TEMPERATURE-GRADIENT ZONE MELTING: LIMITS AND SCALING OF THE ZONE SPEED

A flat gallium-rich liquid zone inside silicon moves toward the hot side when hotter liquid dissolves more silicon. In the diffusion limit a thin zone has the speed

v₀ = D G m / (C_S − C₀), with m = dC_L/dT.

This page derives the speed, finds the lengths that bound its range, and evaluates them for a model zone.

1. Conventions and premises

The crystal is at rest and x points toward the hot side. The symbols are:

D: diffusivity of silicon in the liquid, for flux relative to the volume-averaged velocity
G: temperature gradient in the liquid, G > 0
C_S: silicon atoms per volume in the solid
C_L(T): silicon atoms per volume in liquid that is in equilibrium with the solid
C₀: value of C_L at the zone's mid-plane, taken as x = 0
r = C₀/C_S, with r < 1
w: zone thickness
K: transfer coefficient of a solid-liquid face, a velocity defined in section 4

The premises are constant D, no stirring, no gallium in the solid, and a fixed temperature field T = T₀ + Gx with the same gradient in liquid and solid. The liquidus is linear, so C_L = C₀ + Gmx with constant m > 0. A silicon atom takes up the same volume 1/C_S in liquid and solid, and a gallium atom has a constant volume in the liquid. Dissolution then changes no volume, and the volume-averaged velocity of the liquid is zero.

2. Dimensional analysis

Temperature enters through the liquidus slope in space, Gm, a concentration per length. The problem thus contains seven quantities: v, D, Gm, C_S, C₀, w and K. Their dimensions are built from atom count, length and time, which leaves four independent groups:

Pe = v w/D, s = G m w/C_S, r = C₀/C_S, Λ = K w/D.

Hence Pe = F(s, r, Λ). Suppose that the faces are in equilibrium, which removes Λ, and that the response is linear in s. Then Pe = s f(r), and w cancels:

v = (D G m/C_S) f(r).

Dimensions and linearity thus give v ∝ D G m and no dependence on thickness. The function f(r) needs the silicon balance.

3. Diffusion limit: faces in equilibrium

Let the zone start with the profile C = C₀ + Gmx. This profile has no curvature, so diffusion leaves it unchanged in time. It also meets the equilibrium condition at each face, wherever the faces stand. The silicon flux is −D G m, directed toward the cold side.

When the hot face advances by v dt, the solid gives up C_S v dt atoms per area. The newly formed liquid keeps C v dt of them, and diffusion carries off the rest:

(C_S − C) v = D G m.

At the cold face the same flux supplies the difference between new solid and the liquid it replaces, which gives the same equation with the local C. Define the length

L = (C_S − C₀)/(G m).

It is the distance from the mid-plane to the point where the linear liquidus would reach C_S. A face at position x then moves at

v(x) = D/(L − x).

At x = 0 this is v₀ = D/L, the formula at the top, and f(r) = 1/(1 − r).

Thick zones. The linear liquidus keeps the concentrations at the faces ±w/2 between 0 and C_S if w < 2L and w ≤ 2C₀/(Gm) = 2rL/(1 − r). The hot face then moves at D/(L − w/2) and the cold face at D/(L + w/2). Their mean is

v_mean = v₀/(1 − w²/(4L²)) = v₀ [1 + w²/(4L²) + …].

The correction is quadratic in w, G and m. At w = L, which requires r ≥ 1/3, the mean speed is 4/3 of v₀; this marks the upper crossover. As w approaches 2L, which requires r ≥ 1/2, the hot-face composition approaches C_S and the hot-face speed diverges within the model.

The hot face is the faster one, so the zone thickens. Each face obeys d(L − x)²/dt = −2D. The difference of the two squares is therefore constant, and it equals 2w(L − x_mid). A zone of starting thickness w has the thickness w L/(L − x_mid) once its mid-plane has reached x_mid.

4. Thin zones: faces out of equilibrium

Let a face need a departure from equilibrium in proportion to its speed, with the same K on both sides:

hot face: C_S v = K (C_L,hot − C_hot)
cold face: C_S v = K (C_cold − C_L,cold)

Here C_hot and C_cold are the actual liquid concentrations at the faces. Work to first order in Gm, after the starting transient has decayed. The speed and the departures are of first order, so the difference between the face speeds and the drift of the profile are of second order. The liquid gradient is then uniform:

D (C_hot − C_cold)/w = (C_S − C₀) v.

The face laws give C_hot − C_cold = G m w − 2 C_S v/K. Substitution yields

v = v₀/(1 + w*/w), w* = 2D/[K(1 − r)].

In the groups of section 2 this reads Pe = s/(1 − r + 2/Λ). The two sides of the crossover are:

w ≫ w*: v = v₀ [1 − w*/w + …], set by diffusion
w ≪ w*: v = [K G m w/(2C_S)] [1 − w/w* + …], set by the faces

In the thin limit D and C₀ drop out and v grows in proportion to w. At w = w* the speed is half of v₀.

The local exponents follow by differentiating ln v:

∂ln v/∂ln w = w*/(w + w*)
∂ln v/∂ln D = w/(w + w*)

They add to 1. The exponents of G and m are 1 on both sides of this crossover.

5. Each parameter in turn

Gradient G and slope m. They act through their product. The speed is linear in Gm while w ≪ L. For r ≥ 1/3 the upper crossover w = L lies at G = (C_S − C₀)/(m w).

Diffusivity D. For small D the speed is v₀, with relative correction −w*/w, which is proportional to D. For large D the speed saturates at K G m w/(2C_S). The crossover is D = K w (1 − r)/2.

Face coefficient K. For large K the speed is v₀. For small K it is proportional to K. The crossover is K = 2D/[w(1 − r)].

Silicon content r, at fixed D, G, m and C_S. With equilibrium faces and small r,

v₀ = (D G m/C_S)(1 + r + …).

Leaving C₀ out of the denominator lowers v₀ by the fraction r. As r → 1, v₀ grows as 1/(1 − r), but L shrinks and w* grows. Slow faces take over at 1 − r = 2/Λ, and, for r ≥ 1/3, the thick-zone crossover w = L lies at 1 − r = s.

Thickness w. The plateau v ≈ v₀ requires w* ≪ w ≪ L and w ≤ 2C₀/(Gm). Such a range exists if w* is much smaller than both L and 2C₀/(Gm). The condition w* ≪ L means K(1 − r)/2 ≫ v₀. The separately derived corrections w*/w and w²/(4L²) have equal size at w = (4 w* L²)^(1/3), if this thickness does not exceed 2C₀/(Gm).

6. Travel through a slab

With equilibrium faces, integrating dt = (L − x) dx/D for a face that starts at x = 0 gives the time to cover a distance d:

t = (L d − d²/2)/D = (d/v₀)[1 − d/(2L)], for d ≤ L.

For d ≪ L the time is d/v₀ and scales as 1/G. The correction is negative because the face speeds up as it enters hotter crystal. At d = L the time is L²/(2D), half of what the starting speed would give.

With slow faces, and to leading order in d/L and w/L, the time is (d/v₀)(1 + w*/w).

7. Numbers for a model gallium-rich zone in silicon

The conditions are G = 50 K/cm, w = 50 µm and a travel distance d = 500 µm. The material parameters are assumed round values, so the results belong to the model:

D = 10⁻⁴ cm²/s (assumed)
C_S = 5 × 10²² cm⁻³ (assumed)
C₀ = 10²² cm⁻³ (assumed)
m = 5 × 10¹⁹ cm⁻³ K⁻¹ (assumed)
K = 0.5 cm/s (assumed)

Silicon fills the fraction r = 0.200 of the liquid volume and gallium the remaining 0.800. The characteristic values are:

L = 16 cm
v₀ = D/L = 62.5 nm/s
w* = 5 µm
v at the given thickness = 56.8 nm/s

The given thickness lies between w* and L. The face correction w*/w is 0.100, while the thick-zone correction w²/(4L²) is 2.44 × 10⁻⁸. The two corrections would be equal in size at w = 0.800 cm.

The local exponent of v is 0.0909 in w and 0.909 in D. The other crossovers, each with the remaining parameters held fixed, are:

D = 0.00100 cm²/s for equal face and diffusion resistance
K = 0.0500 cm/s for the same balance
r = 0.920 for the same balance, approached from below

The speed at other thicknesses, from v = v₀/(1 + w*/w), is:

w = 1 µm: v = 10.4 nm/s, v/v₀ = 0.167
w = 5 µm: v = 31.2 nm/s, v/v₀ = 0.500
w = 25 µm: v = 52.1 nm/s, v/v₀ = 0.833
w = 125 µm: v = 60.1 nm/s, v/v₀ = 0.962

The zone speed v is plotted against the thickness w on logarithmic axes, with G = 50 K/cm and the material parameters listed above held fixed. It follows the face limit K G m w/(2C_S) in the thinnest zones and levels off toward v₀ as w grows. The two limits cross at w* = 5 µm, where the actual speed is half of either limit.

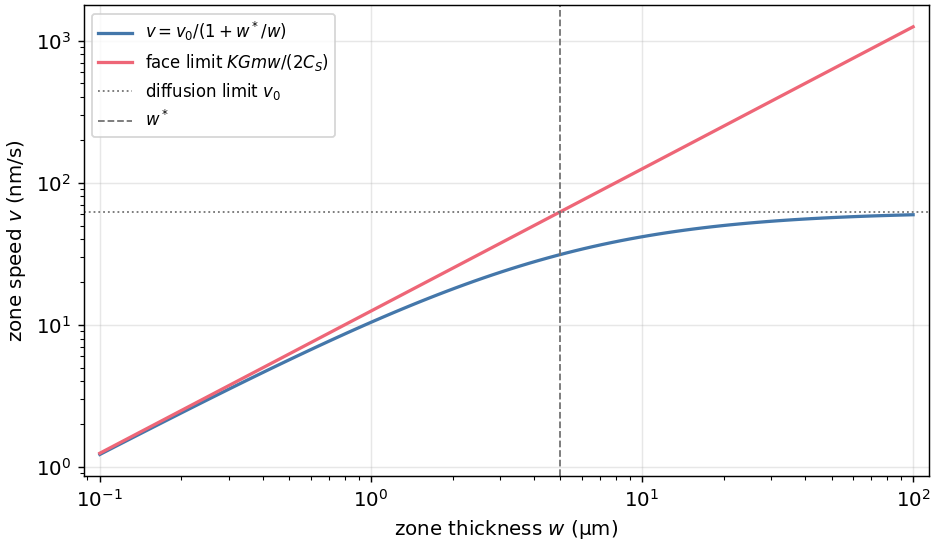

For the travel distance d, equilibrium faces give t = 7990 s. The speed-up shortens this time by the fraction d/(2L) = 0.00156. With the assumed K, the leading-order time is 8800 s.

8. Separating diffusion from face resistance

Rewriting the result of section 4 gives

w/v = (w + w*)/v₀.

A plot of w/v against w is therefore a straight line with slope 1/v₀ and intercept w*/v₀ = 2C_S/(K G m). The intercept contains no D, and the slope contains no K. Two zones of thickness w₁ and w₂, run at the same G and C₀, give

v₀ = (w₂ − w₁)/(w₂/v₂ − w₁/v₁).

The diffusivity follows as D = v₀ L once the liquidus and G are known. This evaluation rests on the premises of section 4, with the same K for both zones, and on w ≪ L.